# Oscillator strengths of H and H⁻: the f-sum rule and the Bijl–Feynman bound

## Problem

I consider $N$ non-relativistic electrons of mass $m$. Their field operators obey $\{\psi_\sigma(\mathbf r),\psi^\dagger_{\sigma'}(\mathbf r')\}=\delta_{\sigma\sigma'}\delta(\mathbf r-\mathbf r')$, any two annihilation operators anticommute, and the Hamiltonian is

$$H=\sum_\sigma\int d^3r\,\psi_\sigma^\dagger\Big[\frac{\mathbf p^2}{2m}+U(\mathbf r)\Big]\psi_\sigma+\frac12\sum_{\sigma\sigma'}\int d^3r\,d^3r'\,v(\mathbf r,\mathbf r')\,\psi_\sigma^\dagger(\mathbf r)\psi_{\sigma'}^\dagger(\mathbf r')\psi_{\sigma'}(\mathbf r')\psi_\sigma(\mathbf r),\tag{1}$$

with $\mathbf p=-i\hbar\nabla$. The potentials are real and independent of velocity and spin, and $v$ is symmetric. I work at fixed $N$, total spin and spin projection, and take the ground state $|0\rangle$ of this sector to be normalised and non-degenerate. The density operator at wave vector $\mathbf q$ is

$$\rho_{\mathbf q}=\sum_\sigma\int d^3r\,\psi_\sigma^\dagger(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,\psi_\sigma(\mathbf r),\qquad \rho_{\mathbf q}^\dagger=\rho_{-\mathbf q}.$$

**Data.** A nucleus of unit charge is fixed at the origin, so that $U=-E_ha_0/r$ and $v=E_ha_0/|\mathbf r-\mathbf r'|$. The Bohr radius is $a_0$ = 0.05292 nm and the hartree is $E_h=\hbar^2/(ma_0^2)$ = 27.21 eV. Hydrogen has $N=1$ and H⁻ has $N=2$. The vector $\mathbf q$ points along $z$, with $q$ = 10, 20 and 40 nm⁻¹. I write $\mathbf x=\mathbf r/a_0$ and $k=qa_0$, and normalise orbitals in $\mathbf x$.

As a model state for H⁻ I take the spin singlet with spatial part

$$\Psi=\frac{\phi_\alpha(x_1)\phi_\beta(x_2)+\phi_\beta(x_1)\phi_\alpha(x_2)}{\sqrt{2(1+s^2)}},\qquad \phi_\alpha(x)=\sqrt{\frac{\alpha^3}{\pi}}\,e^{-\alpha x},\tag{2}$$

where $s=\langle\phi_\alpha|\phi_\beta\rangle$. The exponents $\alpha$ = 1.0 and $\beta$ = 0.3 are assumed parameters of the model.

**Tasks.**

(a) Derive the f-sum rule and the Bijl–Feynman bound, for a uniform system and for an atom.

(b) Find the dipole oscillator strengths of hydrogen, sum the lines through $n=M$ with $M$ = 100, and deduce the strength of the continuum.

(c) Evaluate the bound for hydrogen at the given wave numbers and for $q\to0$.

(d) Do the same for the state (2), and identify the Hamiltonian whose excitation energy is bounded.

(e) Find what the sum rule and the bound imply for H⁻ with Coulomb forces.

## Solution

### (a) Sum rule and bound

**The double commutator.** The anticommutation relations give

$$[\rho_{\mathbf q},\psi_\sigma^\dagger(\mathbf r)]=e^{-i\mathbf q\cdot\mathbf r}\psi_\sigma^\dagger(\mathbf r),\qquad[\rho_{\mathbf q},\psi_\sigma(\mathbf r)]=-e^{-i\mathbf q\cdot\mathbf r}\psi_\sigma(\mathbf r).$$

In both potential terms of (1), each creation operator is paired with an annihilation operator at the same point. Their contributions cancel, so $\rho_{\mathbf q}$ commutes with the potential energy. This step uses the premise that $U$ and $v$ contain no momentum operators.

For the kinetic term I use

$$[\psi_1^\dagger\psi_2,\psi_3^\dagger\psi_4]=\delta_{23}\,\psi_1^\dagger\psi_4-\delta_{14}\,\psi_3^\dagger\psi_2,$$

where each index stands for position and spin. The commutator of two one-body field operators is therefore the one-body field operator built from the commutator of their single-particle kernels. Since $e^{i\mathbf q\cdot\mathbf r}\,\mathbf p\,e^{-i\mathbf q\cdot\mathbf r}=\mathbf p-\hbar\mathbf q$, the kernel of $[H,\rho_{\mathbf q}]$ is

$$\Big[\frac{\mathbf p^2}{2m},e^{-i\mathbf q\cdot\mathbf r}\Big]=e^{-i\mathbf q\cdot\mathbf r}A(\mathbf p),\qquad A(\mathbf p)=\frac{\hbar^2q^2}{2m}-\frac{\hbar\,\mathbf q\cdot\mathbf p}{m}.$$

A second commutator gives

$$[e^{i\mathbf q\cdot\mathbf r},e^{-i\mathbf q\cdot\mathbf r}A(\mathbf p)]=A(\mathbf p)-A(\mathbf p+\hbar\mathbf q)=\frac{\hbar^2q^2}{m}.$$

A constant kernel multiplies the number operator, so in the $N$-electron sector

$$[\rho_{\mathbf q}^\dagger,[H,\rho_{\mathbf q}]]=\frac{N\hbar^2q^2}{m}.\tag{3}$$

**The sum rule.** I label the excited eigenstates by $\nu$, with excitation energies $\Delta_\nu=E_\nu-E_0$ and weights $w_\nu=|\langle\nu|\rho_{\mathbf q}|0\rangle|^2$. Sums over $\nu$ exclude the ground state and include the integral over the continuum. The ground-state expectation value of (3) is

$$\langle\rho_{\mathbf q}^\dagger(H-E_0)\rho_{\mathbf q}\rangle+\langle\rho_{\mathbf q}(H-E_0)\rho_{\mathbf q}^\dagger\rangle=\frac{N\hbar^2q^2}{m}.$$

In the position representation $H$ is real, and the non-degenerate ground state can be chosen real. Complex conjugation then turns the first term into the second. Both are real, so they are equal, and

$$\sum_\nu\Delta_\nu w_\nu=\frac{N\hbar^2q^2}{2m}.\tag{4}$$

With the inelastic dynamic structure factor $S(\mathbf q,\omega)=\sum_\nu w_\nu\,\delta(\omega-\Delta_\nu/\hbar)$, this is the f-sum rule

$$\int_0^\infty\omega\,S(\mathbf q,\omega)\,d\omega=\frac{N\hbar q^2}{2m}.$$

The dimensionless generalised oscillator strengths $f_\nu(q)=2m\Delta_\nu w_\nu/(\hbar^2q^2)$ thus add up to $N$.

**The bound.** I define the static structure factor per electron as the zeroth moment divided by $N$. Completeness gives

$$S(\mathbf q)=\frac1N\sum_\nu w_\nu=\frac{\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle-|\langle\rho_{\mathbf q}\rangle|^2}{N}.\tag{5}$$

For $S(\mathbf q)>0$, the state $(\rho_{\mathbf q}-\langle\rho_{\mathbf q}\rangle)|0\rangle$ is non-zero and orthogonal to the ground state. Its mean excitation energy, which I call the Feynman energy, is $\varepsilon_F=\sum_\nu\Delta_\nu w_\nu/\sum_\nu w_\nu$. Let $\Delta(\mathbf q)$ be the lower edge of the excitation energies that carry weight. A mean with non-negative weights cannot lie below that edge, so (4) and (5) give

$$\Delta(\mathbf q)\le\varepsilon_F(\mathbf q)=\frac{\hbar^2q^2}{2m\,S(\mathbf q)}.\tag{6}$$

Equality holds when all the weight sits at one energy.

For a uniform system I take a periodic box, $U=0$, a pair potential that depends on $\mathbf r-\mathbf r'$, a ground state of zero momentum, and an allowed wave vector $\mathbf q\ne0$. The state $\rho_{\mathbf q}|0\rangle$ then has momentum $-\hbar\mathbf q$, and $\langle\rho_{\mathbf q}\rangle=0$. Complex conjugation reverses momenta without changing energies. The lowest excitation energy at momentum $\hbar\mathbf q$ therefore obeys the Bijl–Feynman bound

$$\varepsilon(\mathbf q)\le\frac{\hbar^2q^2}{2m\,S(\mathbf q)},\qquad S(\mathbf q)=\frac{\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle}{N}.$$

In an atom the fixed nucleus breaks translation invariance. There I use (6) and keep the elastic term $|\langle\rho_{\mathbf q}\rangle|^2$ in (5).

**The dipole limit.** For small $q$, $\rho_{\mathbf q}=N-iqD+\dots$ with $D=\sum_jz_j$. The oscillator strengths become

$$f_\nu=\frac{2m\Delta_\nu}{\hbar^2}\,|\langle\nu|D|0\rangle|^2,\qquad\sum_\nu f_\nu=N.\tag{7}$$

This Thomas–Reiche–Kuhn sum follows by repeating the steps above with the kernel $z$, for which $[z,[\mathbf p^2/2m,z]]=\hbar^2/m$. For a ground state of definite parity and finite $\langle D^2\rangle$, I have $\langle D\rangle=0$ and $S\to q^2\langle D^2\rangle/N$. Hence

$$\varepsilon_F(0)=\frac{N\hbar^2}{2m\langle D^2\rangle},\qquad\sum_\nu\frac{f_\nu}{\Delta_\nu}=\frac{N}{\varepsilon_F(0)}.\tag{8}$$

The Feynman energy is thus the harmonic mean of the excitation energies, weighted with the oscillator strengths.

### (b) Oscillator strengths of hydrogen

The operator $z$ connects the ground state to $p$ states with zero angular momentum along $z$, with an angular factor $1/\sqrt3$. The bound levels lie at $\Delta_n=\tfrac12E_h(1-n^{-2})$, and the radial functions are

$$R_{10}=2e^{-x},\qquad R_{n1}=\frac{4x\,e^{-x/n}}{n^3\sqrt{n(n^2-1)}}\,L^{3}_{n-2}(2x/n).$$

My convention for the Laguerre polynomials is fixed by their Laplace transform,

$$\int_0^\infty y^3e^{-ty}L_j^3(y)\,dy=\frac{(j+3)!}{j!}\,\frac{(t-1)^j}{t^{j+4}}.$$

Applying $-d/dt$ supplies the extra power of $y$ in the dipole integral:

$$\int_0^\infty y^4e^{-ty}L_j^3(y)\,dy=\frac{(j+3)!}{j!}\,(4t-j-4)\,\frac{(t-1)^{j-1}}{t^{j+5}}.$$

I substitute $y=2x/n$, $j=n-2$ and $t=(n+1)/2$, so that $4t-j-4=n$. The radial matrix element is

$$r_n=a_0\int_0^\infty R_{n1}R_{10}\,x^3dx=16\,a_0\,n^{7/2}\sqrt{n^2-1}\;\frac{(n-1)^{n-3}}{(n+1)^{n+3}}.$$

Because $\hbar^2/m=E_ha_0^2$, the units cancel in (7), which gives

$$f_n=\frac{2\Delta_n}{3E_h}\,\frac{r_n^2}{a_0^2}=\frac{2^8}{3}\,\frac{n^5}{(n^2-1)^4}\Big(\frac{n-1}{n+1}\Big)^{2n}.\tag{9}$$

| Transition | $\Delta_n$ (eV) | $f_n$ |
|---|---|---|
| $1s\to2p$ | 10.20 | 0.416 |
| $1s\to3p$ | 12.09 | 0.0791 |
| $1s\to4p$ | 12.76 | 0.0290 |
| $1s\to5p$ | 13.06 | 0.0139 |

The lines through $n=M$ add up to 0.565. To bound the remainder I use $\ln[(n+1)/(n-1)]>2/n$, which makes the last factor of (9) smaller than $e^{-4}$. Together with $\sum_{n>M}n^{-3}<1/(2M^2)$, this gives

$$\sum_{n>M}f_n<\frac{2^7e^{-4}}{3M^2(1-M^{-2})^4},$$

and the right side is 7.8 × 10⁻⁵. The sum rule with $N=1$ then leaves **0.435 for the continuum**.

### (c) The bound for hydrogen

The matrix elements at finite $q$ follow from the transform

$$Y(\lambda,k)=\int d^3x\,e^{-\lambda x}e^{-i\mathbf k\cdot\mathbf x}=\frac{8\pi\lambda}{(\lambda^2+k^2)^2},\qquad\mathbf k=a_0\mathbf q.$$

The density $\phi_\alpha^2$ has the form factor

$$G_\alpha(k)=\frac{\alpha^3}{\pi}\,Y(2\alpha,k)=\Big(1+\frac{k^2}{4\alpha^2}\Big)^{-2}.\tag{10}$$

For one electron $\rho_{\mathbf q}^\dagger\rho_{\mathbf q}=1$, and the hydrogen ground state has exponent 1, so $\langle\rho_{\mathbf q}\rangle=G_1$. Equations (5) and (6) become

$$S(q)=1-\Big(1+\frac{k^2}{4}\Big)^{-4},\qquad\varepsilon_F(q)=\frac{E_h\,k^2}{2S(q)}.\tag{11}$$

To identify $\Delta(q)$ I compute the weight of the $n=2$ shell. The $2s$ and $2p_z$ orbitals are $(2-x)e^{-x/2}$ and $x\cos\theta\,e^{-x/2}$, each divided by $4\sqrt{2\pi}$. Their matrix elements with the ground state are $(2+\partial_\lambda)Y$ and $i\,\partial_kY$ at $\lambda=3/2$, each divided by $4\sqrt2\,\pi$:

$$\langle2s|\rho_{\mathbf q}|1s\rangle=\frac{4\sqrt2\,k^2}{(k^2+9/4)^3},\qquad\langle2p_z|\rho_{\mathbf q}|1s\rangle=-\frac{6\sqrt2\,i\,k}{(k^2+9/4)^3}.$$

The other two $2p$ states have zero weight by axial symmetry. Adding the squared moduli and using $\Delta_2=3E_h/8$, I obtain the strength of the shell,

$$f_2(q)=\frac{24}{(k^2+9/4)^5}.$$

It agrees with (9) at $k=0$ and is positive for every $k$. Hence $\Delta(q)=\Delta_2$ = 10.2 eV at every wave number.

| $q$ (nm⁻¹) | $k$ | $S(q)$ | $f_2(q)$ | $\varepsilon_F$ (eV) |
|---|---|---|---|---|
| $\to0$ | 0 | 0 | 0.416 | 13.6 |
| 10 | 0.529 | 0.237 | 0.232 | 16.1 |
| 20 | 1.06 | 0.628 | 0.0552 | 24.3 |
| 40 | 2.12 | 0.951 | 0.00174 | 64.1 |

Every entry satisfies (6). Bernoulli's inequality, $(1+k^2/4)^{-4}\ge1-k^2$, gives $S\le k^2$, with $S/k^2\to1$ as $k\to0$. The tightest bound is therefore the dipole limit, **$\varepsilon_F(0)=E_h/2$ = 13.6 eV**, which is $4/3$ of the gap. By (8) it corresponds to $\langle D^2\rangle=a_0^2$.

Equation (8) also fixes $\sum_\nu f_\nu/\Delta_\nu=2/E_h$ = 0.0735 eV⁻¹. The lines through $n=M$ supply 0.0527 eV⁻¹, which leaves 0.0208 eV⁻¹. Dividing the remaining strength by this remainder, I find that the continuum strength has a harmonic mean excitation energy of 20.9 eV.

### (d) The model state for H⁻

**The structure factor.** With $\gamma=(\alpha+\beta)/2$, the product of the two orbitals is

$$\phi_\alpha\phi_\beta=s\,\phi_\gamma^2,\qquad s=\frac{(\alpha\beta)^{3/2}}{\gamma^3}.$$

The assumed exponents give $\gamma$ = 0.65 and $s$ = 0.598. The two-electron probability density is then a sum of products of normalised densities:

$$\Psi^2=\frac{\phi_\alpha^2(x_1)\phi_\beta^2(x_2)+\phi_\beta^2(x_1)\phi_\alpha^2(x_2)+2s^2\phi_\gamma^2(x_1)\phi_\gamma^2(x_2)}{2(1+s^2)}.$$

Each factor transforms according to (10), so

$$F=\langle e^{-i\mathbf q\cdot\mathbf r_1}\rangle=\frac{G_\alpha+G_\beta+2s^2G_\gamma}{2(1+s^2)},\qquad P=\langle e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}\rangle=\frac{G_\alpha G_\beta+s^2G_\gamma^2}{1+s^2}.$$

For two electrons $\langle\rho_{\mathbf q}\rangle=2F$ and $\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle=2+2P$. Equation (5) gives

$$S(q)=1+P-2F^2.\tag{12}$$

Expanding with $G_\alpha=1-k^2/(2\alpha^2)+\dots$ and comparing with $S\to q^2\langle D^2\rangle/2$, I find

$$\langle D^2\rangle=\frac{a_0^2}{1+s^2}\Big(\frac1{\alpha^2}+\frac1{\beta^2}+\frac{2s^2}{\gamma^2}\Big).\tag{13}$$

Its value is 10.2 $a_0^2$, or 0.0285 nm².

**The Hamiltonian to which the bound applies.** The derivation of (6) requires $S$ to be evaluated in the ground state of the Hamiltonian whose excitations are bounded. I therefore construct a Hamiltonian that has $\Psi$ as its ground state:

$$H_\Psi=\frac{\mathbf p_1^2+\mathbf p_2^2}{2m}+W,\qquad W=\frac{\hbar^2}{2m}\,\frac{(\nabla_1^2+\nabla_2^2)\Psi}{\Psi},$$

where the gradients act on $\mathbf r_1$ and $\mathbf r_2$. Since $\Psi$ is positive, $W$ is a real, symmetric, velocity-independent potential, and $H_\Psi$ has the form (1) with $U=0$ and $v=W$. By construction $H_\Psi\Psi=0$. For any state $u\Psi$ of finite energy, integration by parts gives

$$\langle u\Psi|H_\Psi|u\Psi\rangle=\frac{\hbar^2}{2m}\big\langle|\nabla_1u|^2+|\nabla_2u|^2\big\rangle_\Psi\ge0,$$

where the average is taken with $\Psi^2$. The right side vanishes if and only if $u$ is constant, so $\Psi$ is the non-degenerate ground state. For $u=e^{-i\mathbf q\cdot\mathbf r_1}+e^{-i\mathbf q\cdot\mathbf r_2}-2F$ the right side equals $\hbar^2q^2/m$, which reproduces (4) with $N=2$.

Equations (6), (8), (12) and (13) now give the following values for the model.

| $q$ (nm⁻¹) | $F$ | $P$ | $S(q)$ | $\varepsilon_F$ (eV) |
|---|---|---|---|---|
| $\to0$ | 1 | 1 | 0 | 2.68 |
| 10 | 0.632 | 0.346 | 0.547 | 6.96 |
| 20 | 0.342 | 0.0611 | 0.827 | 18.4 |
| 40 | 0.104 | 0.00239 | 0.981 | 62.1 |

The dipole limit is the lowest entry: **the dipole spectrum of $H_\Psi$ begins at or below 2.68 eV**, and its total oscillator strength is 2.

The Feynman energy $\varepsilon_F$ is plotted against $q$ for hydrogen and for the model state with $\alpha$ = 1.0 and $\beta$ = 0.3. The curves rise from their dipole limits, 13.6 eV and 2.68 eV respectively, and both approach the free recoil energy $\hbar^2q^2/2m$ as $S\to1$. Hydrogen's curve stays above its gap $\Delta_2$ = 10.2 eV, so the bound holds throughout and is tightest as $q\to0$.

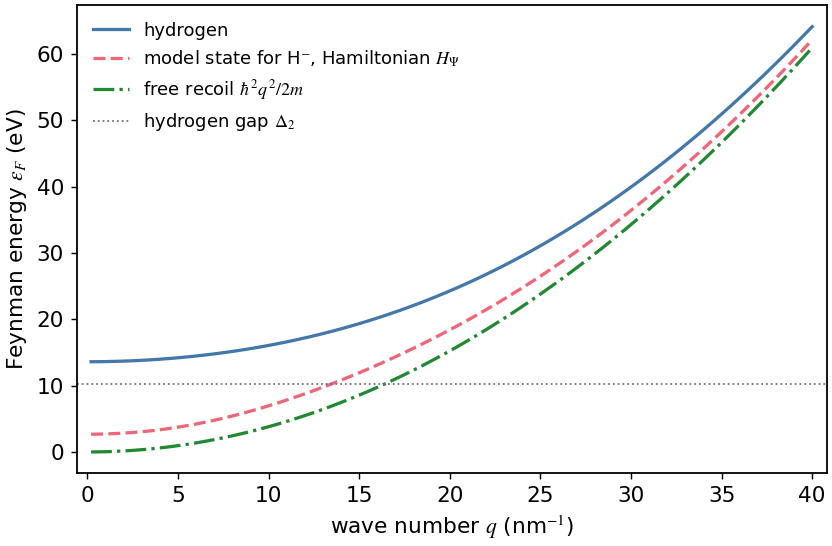

Since $\Psi$ is even in $z_1$ and in $z_2$ separately, $\langle z_1z_2\rangle=0$ and $\varepsilon_F(0)=\hbar^2/(2m\langle z_1^2\rangle)$. The same expression holds for hydrogen with $\langle z^2\rangle=a_0^2$. The model's bound is thus lower than hydrogen's by the ratio of the mean-square extents per electron, a factor of 5.08.

### (e) H⁻ with Coulomb forces

For the Coulomb Hamiltonian I use $\Psi$ as a variational state. In units of $E_h$ the one-electron operator is $h=-\tfrac12\nabla_x^2-1/x$, with matrix elements

$$\langle\phi_\alpha|h|\phi_\alpha\rangle=\frac{\alpha^2}{2}-\alpha,\qquad\langle\phi_\alpha|h|\phi_\beta\rangle=s\Big(\frac{\alpha\beta}{2}-\gamma\Big).$$

By Gauss's law, an electron at distance $x$ from the centre of the density $\phi_\alpha^2$ has the repulsion energy $E_h[1-(1+\alpha x)e^{-2\alpha x}]/x$. Averaging over $\phi_\beta^2$ gives the direct energy $E_hJ(\alpha,\beta)$, where

$$J(\alpha,\beta)=\frac{\alpha\beta(\alpha^2+3\alpha\beta+\beta^2)}{(\alpha+\beta)^3}.$$

The exchange energy is $E_hs^2J(\gamma,\gamma)=\tfrac58E_hs^2\gamma$, because $\phi_\alpha\phi_\beta=s\phi_\gamma^2$. Collecting the terms, I get

$$E_{\rm var}=\frac{E_h}{1+s^2}\Big[\frac{\alpha^2+\beta^2}{2}-\alpha-\beta+J(\alpha,\beta)+s^2\Big(\alpha\beta-\frac{11}{8}\gamma\Big)\Big].$$

Its value is −0.5124 $E_h$, or −13.94 eV, which lies below the hydrogen ground-state energy $-E_h/2$. The variational principle gives $E_0\le E_{\rm var}$. The detachment energy $I=-E_h/2-E_0$ is therefore at least $I_{\rm var}=-E_h/2-E_{\rm var}$ = 0.337 eV.

I now use two theorems for two non-relativistic electrons with Coulomb forces and a fixed nucleus of unit charge. The Hunziker–van Winter–Zhislin theorem places the bottom of the continuum at $-E_h/2$. Hill's theorem states that there is a single bound state below this energy, the singlet ground state. Every excitation thus has $\Delta_\nu\ge I$.

By (7), **the whole oscillator strength of H⁻, equal to 2, lies at or above the detachment threshold**, whereas hydrogen has 0.565 of its unit strength in lines below the ionisation threshold.

Since the lower limit $I_{\rm var}$ on the excitation energies is positive, (6) and (8) bound the size of the Coulomb ground state:

$$I_{\rm var}\le I\le\varepsilon_F(0)=\frac{\hbar^2}{m\langle D^2\rangle}\quad\Longrightarrow\quad\langle(z_1+z_2)^2\rangle\le\frac{\hbar^2}{mI_{\rm var}}.$$

This is a bound on the Coulomb ground state for any pair of exponents with $E_{\rm var}<-E_h/2$, that is, $I_{\rm var}>0$. With the pair chosen here, **$\langle(z_1+z_2)^2\rangle$ is at most 0.226 nm²**, or 80.7 $a_0^2$.